\section*{Generalised chemical potential diagram of a system A--B--O}

\subsection*{1. Premises and conventions}

Two metals A and B form solids with oxygen. Premises:
\begin{enumerate}
\item Temperature $T$ and total pressure are fixed. Phases are bulk phases whose Gibbs energies add; interface and strain energies are set to zero.
\item The gas is ideal. With $p=p_{\mathrm{O_2}}/p^\circ$ and $p^\circ=1$ bar, $\mu_{\mathrm{O_2}}=\mu^\circ_{\mathrm{O_2}}+RT\ln p$. Per mole of O atoms, $\mu_{\mathrm O}=\tfrac12\mu_{\mathrm{O_2}}$.
\item Each compound $i$ is a line compound A$_l$B$_m$O$_n$ with fixed $l,m,n\ge 0$ and $l+m>0$. Its Gibbs energy per mole of formula units is $G_i$.
\item The Gibbs energies of solids do not depend on pressure.
\item Activities refer to the pure solid metals: $\mu_{\mathrm A}=\mu_{\mathrm A}^\circ+RT\ln a_{\mathrm A}$, and likewise for B. The same solids are the reference for the Gibbs energy of formation $\Delta G_i$.
\end{enumerate}

Here $\log$ has base 10 and $\ln$ base $e$. Abbreviations:
\begin{equation}
\lambda=RT\ln 10,\quad L_{\mathrm A}=\log a_{\mathrm A},\quad L_{\mathrm B}=\log a_{\mathrm B},\quad P=\log p,\quad Y=L_{\mathrm A}-L_{\mathrm B}.
\end{equation}
The diagram has $P$ as abscissa and $Y=\log(a_{\mathrm A}/a_{\mathrm B})$ as ordinate. A slope means $dY/dP$.

\subsection*{2. A compound is a plane}

Let $d\xi$ moles of compound $i$ form from A, B and O at the prevailing chemical potentials. The Gibbs energy changes by
\begin{equation}
dG=(G_i-l\mu_{\mathrm A}-m\mu_{\mathrm B}-n\mu_{\mathrm O})\,d\xi .
\end{equation}
If the compound is present, $d\xi$ can have either sign, so equilibrium requires the bracket to vanish. By definition of the formation energy,
\begin{equation}
G_i=\Delta G_i+l\mu_{\mathrm A}^\circ+m\mu_{\mathrm B}^\circ+\tfrac n2\mu_{\mathrm{O_2}}^\circ .
\label{form}
\end{equation}
The standard potentials cancel. Division by $\lambda$ leaves
\begin{equation}
l\,L_{\mathrm A}+m\,L_{\mathrm B}+\frac n2\,P=\frac{\Delta G_i}{\lambda}.
\label{plane}
\end{equation}
This is a plane in the space $(L_{\mathrm A},L_{\mathrm B},P)$ with normal $(l,m,n/2)$. Per mole of metal atoms, define
\begin{equation}
x_i=\frac{l}{l+m},\qquad o_i=\frac{n}{l+m},\qquad g_i=\frac{\Delta G_i}{(l+m)\lambda}.
\end{equation}
Insert $L_{\mathrm A}=L_{\mathrm B}+Y$ in \eqref{plane} and divide by $l+m$:
\begin{equation}
L_{\mathrm B}=f_i(P,Y),\qquad f_i(P,Y)=g_i-x_iY-\tfrac12 o_iP .
\label{sheet}
\end{equation}
Over the $(P,Y)$ plane, each compound is thus a flat sheet of height $f_i$.

\subsection*{3. The lowest sheet is stable}

Fix the two coordinates by reservoirs. One supplies oxygen at $\mu_{\mathrm O}$. The other exchanges A for B at the potential difference $D=\mu_{\mathrm A}-\mu_{\mathrm B}$. The amount of metal $N=N_{\mathrm A}+N_{\mathrm B}$ in the system is fixed.

If the system takes up $dN_{\mathrm O}$ and $dN_{\mathrm A}$, and gives back $dN_{\mathrm A}$ of B, the reservoirs change their Gibbs energy by $-\mu_{\mathrm O}dN_{\mathrm O}-D\,dN_{\mathrm A}$. System and reservoirs together therefore minimise
\begin{equation}
\Phi=G-\mu_{\mathrm O}N_{\mathrm O}-D N_{\mathrm A}.
\end{equation}
Let compound $i$ hold $N_i$ moles of metal. Then
\begin{equation}
\Phi=\sum_i N_i\varphi_i,\qquad \varphi_i=\frac{G_i}{l+m}-o_i\mu_{\mathrm O}-x_iD,\qquad \sum_iN_i=N .
\end{equation}
A weighted mean is no smaller than its smallest member, so $\Phi_{\min}=N\min_i\varphi_i$. The phase with the smallest $\varphi_i$ is stable. Phases coexist where they share the smallest value.

This smallest value is $\mu_{\mathrm B}$. Indeed, at fixed $\mu_{\mathrm O}$ and $D$,
\begin{equation}
d\Phi=\mu_{\mathrm A}dN_{\mathrm A}+\mu_{\mathrm B}dN_{\mathrm B}-D\,dN_{\mathrm A}=\mu_{\mathrm B}\,dN ,
\end{equation}
while $\Phi_{\min}$ is proportional to $N$. With \eqref{form} and $D=\mu_{\mathrm A}^\circ-\mu_{\mathrm B}^\circ+\lambda Y$,
\begin{equation}
\varphi_i=\mu_{\mathrm B}^\circ+\lambda f_i(P,Y).
\end{equation}
Hence
\begin{equation}
L_{\mathrm B}(P,Y)=\min_i f_i(P,Y).
\label{min}
\end{equation}
The diagram is the projection of this lowest surface on the $(P,Y)$ plane.

\subsection*{4. Boundaries between compounds}

Compounds 1 and 2 coexist where $f_1=f_2$ and no other sheet lies lower:
\begin{equation}
(x_1-x_2)Y+\tfrac12(o_1-o_2)P=g_1-g_2 .
\label{eq12}
\end{equation}
For $x_1\ne x_2$,
\begin{equation}
Y=\frac{g_1-g_2}{x_1-x_2}-\frac{o_1-o_2}{2(x_1-x_2)}\,P,
\qquad
\boxed{\frac{dY}{dP}=-\frac{o_1-o_2}{2(x_1-x_2)}} .
\label{slope}
\end{equation}
The slope depends on the compositions alone; the formation energies shift the line. Special cases:
\begin{itemize}
\item $o_1=o_2$, $x_1\neq x_2$: the line is horizontal.
\item $x_1=x_2$, $o_1\neq o_2$: the line is vertical, at $P=2(g_1-g_2)/(o_1-o_2)$.
\end{itemize}

\textbf{Order of fields.} Pass from field 1 to field 2 by raising $P$ at fixed $Y$. The difference $f_1-f_2$ turns from negative to positive. Its derivative with respect to $P$ is the constant $(o_2-o_1)/2$, so $o_2>o_1$. In the same way, raising $Y$ at fixed $P$ leads to a larger $x$.

\textbf{Triple points.} Three compounds coexist where $L_{\mathrm B}+x_iY+\frac12o_iP=g_i$ holds for $i=1,2,3$. These linear equations have one solution if the three points $(x_i,o_i)$ do not lie on one line.

\textbf{Compounds on one composition line.} Let $0<q<1$ and
\begin{equation}
x_3=qx_1+(1-q)x_2,\quad o_3=qo_1+(1-q)o_2,\quad \delta=qg_1+(1-q)g_2-g_3 .
\end{equation}
Then $f_3=qf_1+(1-q)f_2-\delta$. If $\delta\le0$, $f_3$ is nowhere below both $f_1$ and $f_2$, and compound 3 has no field. Let $\delta>0$ and $x_1>x_2$. By \eqref{slope} the boundaries 1/3 and 2/3 are parallel. With $x_1-x_3=(1-q)(x_1-x_2)$ and $x_2-x_3=-q(x_1-x_2)$, their distance along $Y$ is
\begin{equation}
Y_{13}-Y_{23}=\frac{1}{x_1-x_2}\left[\frac{g_1-g_3}{1-q}+\frac{g_2-g_3}{q}\right]
=\frac{\delta}{q(1-q)(x_1-x_2)} .
\label{strip}
\end{equation}
Compound 3 lies in this strip wherever no further phase is lower.

\subsection*{5. The alloy field}

Add one solid solution A$_x$B$_{1-x}$ without oxygen. Let its Gibbs energy of mixing per mole of metal be $\lambda h(x)$, with $h(0)=h(1)=0$ and $h''>0$ for $0<x<1$. Let $h'$ run from $-\infty$ at $x=0$ to $+\infty$ at $x=1$.

At each composition the argument of section 3 applies with $g=h(x)$ and $o=0$. The alloy also chooses its composition, so its sheet is
\begin{equation}
f_{\mathrm{al}}(Y)=\min_x\,[h(x)-xY],\qquad h'(x)=Y .
\label{leg}
\end{equation}
Since $h'$ increases through all real values, each $Y$ has one $x$. The sheet height is $L_{\mathrm B}$, and $L_{\mathrm A}=L_{\mathrm B}+Y$:
\begin{equation}
L_{\mathrm B}=h-xh',\qquad L_{\mathrm A}=h+(1-x)h' .
\label{tang}
\end{equation}
Differentiating \eqref{leg} along the minimum,
\begin{equation}
\frac{df_{\mathrm{al}}}{dY}=(h'-Y)\frac{dx}{dY}-x=-x .
\label{env}
\end{equation}
The alloy meets an oxide $i$ with $o_i>0$ where $f_{\mathrm{al}}=f_i$. Solved for $P$,
\begin{equation}
P_i(x)=\frac{2}{o_i}\left[g_i-x_iL_{\mathrm A}(x)-(1-x_i)L_{\mathrm B}(x)\right].
\label{al}
\end{equation}
Along this boundary \eqref{env} gives $-x\,dY=-x_i\,dY-\frac12o_i\,dP$, so
\begin{equation}
\frac{dY}{dP}=\frac{o_i}{2(x-x_i)}\qquad(x\ne x_i).
\label{alslope}
\end{equation}
This is \eqref{slope} with $x_1=x$, $o_1=0$. Since $x$ varies with $Y$, the boundary is curved.

\textbf{Shape of oxide fields.} A minimum of functions linear in $Y$ is concave, so $f_{\mathrm{al}}$ is concave and $f_i-f_{\mathrm{al}}$ is convex. The region $f_i\le f_{\mathrm{al}}$ is therefore convex. The regions $f_i\le f_j$ are half-planes. Their intersection, the field of oxide $i$, is convex.

\textbf{Gap to a third phase.} On the boundary alloy/$i$, the sheet of another oxide $j$ lies higher by $f_j-f_i$. With $dP/dY=2(x-x_i)/o_i$,
\begin{equation}
\frac{d(f_j-f_i)}{dY}=x_i-x_j-\frac{o_j-o_i}{o_i}(x-x_i)
=x-x_j-\frac{o_j}{o_i}(x-x_i).
\label{gap}
\end{equation}
Where this expression is positive, the gap to $j$ grows with $Y$; where it is negative, the gap shrinks.

\textbf{Regular solution.} With interaction parameter $\Omega$ and $w=\Omega/\lambda$,
\begin{equation}
h=x\log x+(1-x)\log(1-x)+w\,x(1-x).
\end{equation}
Equation \eqref{tang} then gives
\begin{equation}
L_{\mathrm A}=\log x+w(1-x)^2,\qquad L_{\mathrm B}=\log(1-x)+w\,x^2 .
\label{reg}
\end{equation}
The curvature is
\begin{equation}
h''=\frac{1}{x(1-x)\ln10}-2w .
\end{equation}
The first term has its minimum $4/\ln10$ at $x=\frac12$. Hence $h''>0$ at all compositions if $\Omega<2RT$.

\subsection*{6. Illustration: a model Fe--Cr metal line in oxygen}

Let A be Fe and B be Cr. The temperature is $1000$ K. The set of phases is assumed: one regular solution and the four line compounds below. The formation energies in the table and $\Omega=6$ kJ/mol are assumed parameters. The results belong to this model.

\begin{center}
\begin{tabular}{llcccc}
 & compound & $x_i$ & $o_i$ & $\Delta G_i$ (kJ/mol) & $g_i$\\ \hline
F & FeO & 1 & 1 & $-200$ & $-10.45$\\
H & Fe$_2$O$_3$ & 1 & 3/2 & $-560$ & $-14.63$\\
S & FeCr$_2$O$_4$ & 1/3 & 4/3 & $-1100$ & $-19.15$\\
C & Cr$_2$O$_3$ & 0 & 3/2 & $-860$ & $-22.46$
\end{tabular}
\end{center}

Here $\lambda=19.14$ kJ/mol and $w=0.313$. The condition $\Omega<2RT$ holds, so the alloy is a single phase at all compositions.

\textbf{Lines.} Equation \eqref{slope} and its vertical case give:

\begin{center}
\begin{tabular}{lcl}
boundary & slope & line\\ \hline
S/C & $1/4$ & $Y=9.92+P/4$\\
F/S & $1/4$ & $Y=13.06+P/4$\\
S/H & $-1/8$ & $Y=6.79-P/8$\\
H/C & $0$ & $Y=7.84$\\
F/H & vertical & $P=-16.71$
\end{tabular}
\end{center}

F, S and C lie on one composition line, with $q=1/3$. By \eqref{strip} the strip of S has the height $3.13$ along $Y$.

\textbf{Triple points.} Points 1 and 2 follow from $P_{\mathrm C}(x)=P_{\mathrm S}(x)$ and $P_{\mathrm S}(x)=P_{\mathrm F}(x)$ with \eqref{al} and \eqref{reg}. Points 3 and 4 are intersections of the lines above.

\begin{center}
\begin{tabular}{llcc}
point & phases & $P$ & $Y$\\ \hline
1 & alloy, C, S & $-25.07$ & $3.66$\\
2 & alloy, S, F & $-20.89$ & $7.84$\\
3 & F, S, H & $-16.71$ & $8.88$\\
4 & S, H, C & $-8.36$ & $7.84$
\end{tabular}
\end{center}

At each point, the sheets of the two phases not listed lie higher. The points are therefore on the lowest surface.

\textbf{Edges.} The straight segments 1--4 (S/C), 2--3 (F/S) and 3--4 (S/H) are stable because the oxide fields are convex. Above point 3 the line F/H stays stable: every competitor has $x<1$, so its gap grows with $Y$. To the right of point 4 the line H/C stays stable: every competitor has $o<3/2$, so its gap grows with $P$.

For the alloy boundaries, \eqref{gap} gives these derivatives of the gaps with respect to $Y$:
\begin{itemize}
\item Alloy/C: $x/3-1$ for F, $-1$ for H, $x/9-1/3$ for S. All are negative, so the boundary is stable from point 1 to all lower $Y$.
\item Alloy/F: $(1-x)/2$ for H, $1-x/3$ for S, $(3-x)/2$ for C. All are positive, so the boundary is stable from point 2 to all higher $Y$.
\item Alloy/S: $(3-x)/8$ for C, $-(3-x)/4$ for F, $-(5+x)/8$ for H. The gap to C opens at point 1. The gap to F closes at point 2, where the gap to H is still positive. The boundary is stable between the two points.
\end{itemize}
This completes the diagram. The alloy occupies the side of low $P$, and S has a closed field with corners 1 to 4.

Projecting the lowest sheets on the $(P,Y)$ plane gives the diagram plotted here for the model at $1000$ K with $\Omega=6$ kJ/mol. The two curves enclose the field of FeCr$_2$O$_4$ between the triple points and merge outside it, with Cr$_2$O$_3$ below them. Above them, the two columns of points mark the steep boundaries that separate, from left to right, the alloy, FeO and Fe$_2$O$_3$.

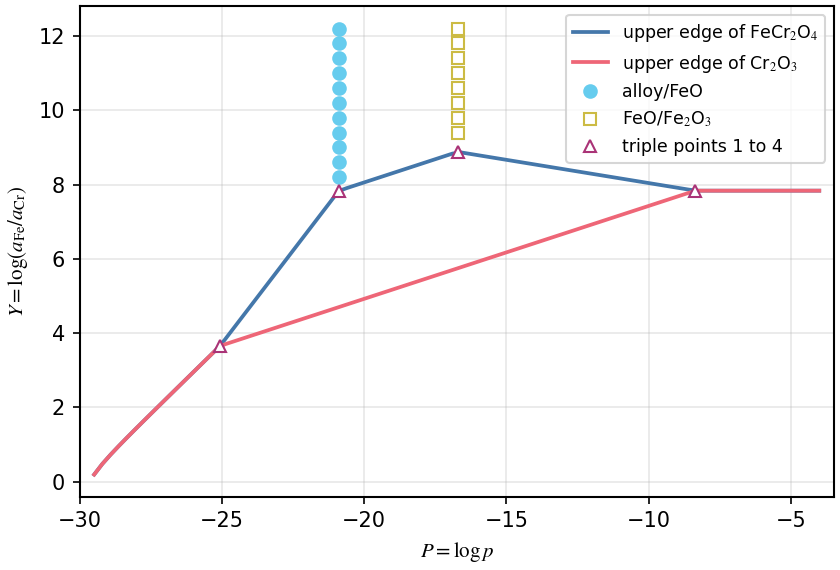

\textbf{Oxidation of a given alloy.} Let the line start with the mole fraction $0.18$ of Cr, and let it keep its metal atoms while $P$ rises slowly through equilibrium states. A state that minimises $\Phi$ also minimises $G-\mu_{\mathrm O}N_{\mathrm O}$ among states with the same $N_{\mathrm A}$ and $N_{\mathrm B}$, so the diagram applies.

Equation \eqref{reg} gives $\log a_{\mathrm{Cr}}=-0.534$ and $Y=0.458$. This $Y$ lies below point 1, so the first oxide is Cr$_2$O$_3$. By \eqref{al} it appears at
\begin{equation}
\log p=\tfrac43\left(g_{\mathrm C}-\log a_{\mathrm{Cr}}\right)=-29.24.
\end{equation}
As $P$ rises further, the state follows the boundary alloy/C. Its slope $3/(4x)$ from \eqref{alslope} is positive, so $Y$ rises too. Cr$_2$O$_3$ takes up no Fe, so the Fe stays in the alloy while Cr leaves it. At point 1, where $\log p=-25.07$, the alloy retains $0.049$\,\% of its initial Cr, and FeCr$_2$O$_4$ becomes stable beside the alloy and Cr$_2$O$_3$.